# Two areas for one correlation energy

Stretched H$_2$ in the STO-3G basis, with a restricted Hartree–Fock reference $\Phi_0$, has a single double excitation $D$. Let $c$ be its amplitude in $\Phi_0+cD$, $b<0$ its coupling to $\Phi_0$, and $A>0$ its energy above $\Phi_0$. CEPA(0) makes $F=2bc+Ac^2$ stationary, at $c_*=-b/A$. The projected energy $bc$ has the same value there. Each blue area below is the energy lowering obtained at a trial amplitude $c$.

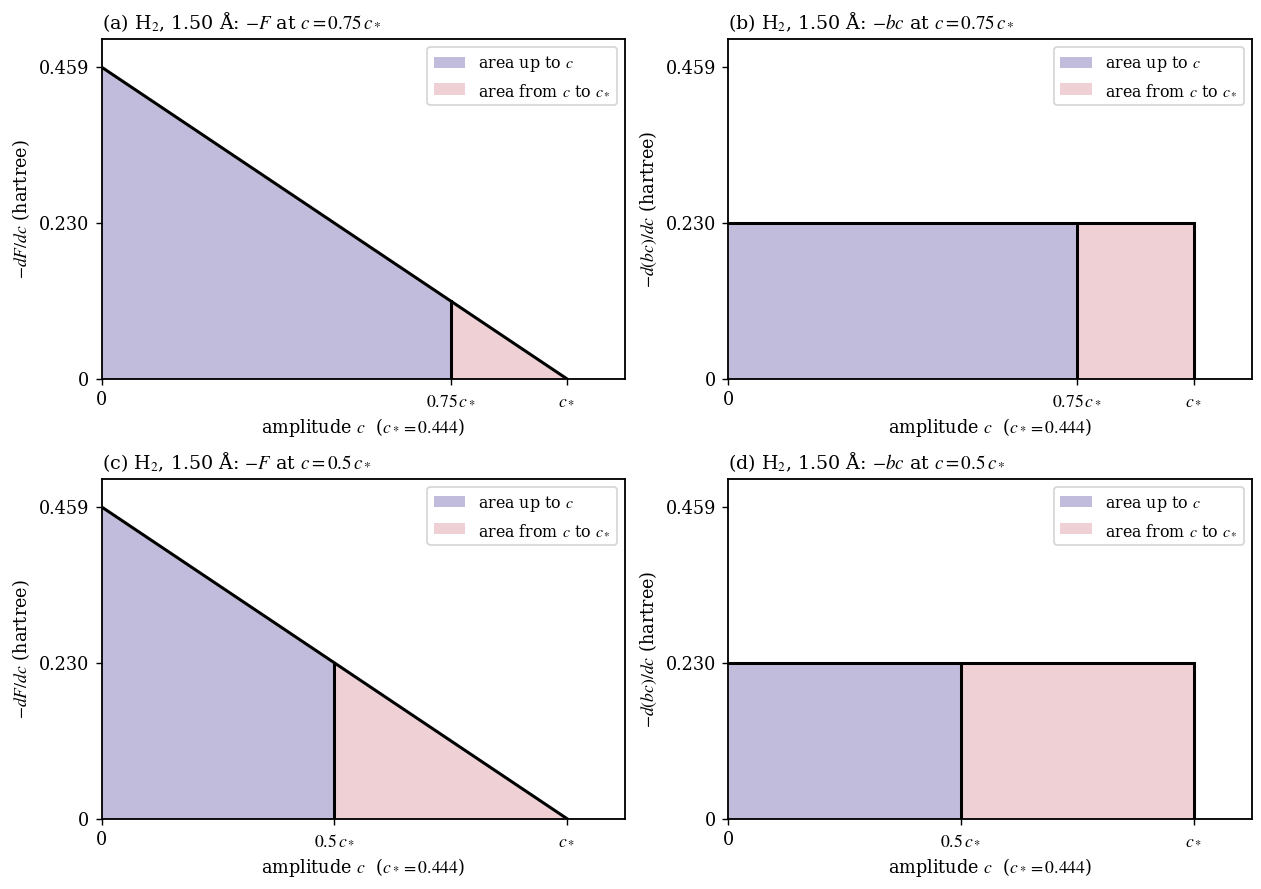

## Reading the areas

**1. Why must the whole triangle in (a) and the whole rectangle in (b) have equal areas?**

They share the base $c_*$, and the rectangle's top lies at the triangle's mean height. The initial slope of $-F$ is $2|b|$ and falls linearly to zero, while that of $-bc$ stays at $|b|$. Either area gives $\tfrac12(0.459)(0.444)=0.102$ hartree, the CEPA(0) lowering.

**2. Go from the lower row to the upper row, which halves the amplitude error. What happens to each pink area?**

The rectangle loses only width, so its pink area halves. The pink triangle loses width and height together, so its area falls to a quarter. With $\delta=c-c_*$, its base is $|\delta|$ and its height $2A|\delta|$, which gives the error $A\delta^2$. Read the height of the cut in (a) and multiply by half the remaining base, $0.111/2$: $F$ misses its stationary value by about $0.006$ hartree. The strip in (b) is four times as large.

## Beyond the drawn areas

**3. Suppose that the trial amplitude overshoots to $1.25\,c_*$. Where do the two energies land?**

Extend the sloping line in (a) past $c_*$. It runs below the axis and encloses a triangle congruent to the pink one, now counted as negative. $F$ therefore lies above its stationary value by the same amount as at $0.75\,c_*$: the point is a minimum. In (b) the extension adds another strip of positive area, so $bc$ drops below the CEPA(0) energy.

**4. Full CI in this basis gives $-0.0873$ hartree. If you insert the exact amplitude, which energy is better, $F$ or $bc$?**

The projected one, and it is exact. With the coefficient of $\Phi_0$ set to one, projecting the Schrödinger equation on $\Phi_0$ gives $E_{\mathrm{FCI}}=bc$. Hence $c=0.0873/0.2295=0.380$, or $0.856\,c_*$, a cut somewhat to the right of those in the upper row.

There the pink triangle is only $(0.144)^2\approx0.02$ of the whole, so $F\approx-0.100$ hartree, almost the CEPA(0) value and about $0.013$ hartree too low. The quadratic error protects $F$ against deviations from *its own* stationary point. It doesn't bring that point closer to the exact energy: $F$ lacks the norm, and dividing it by $1+c^2=1.145$ recovers $-0.087$ hartree.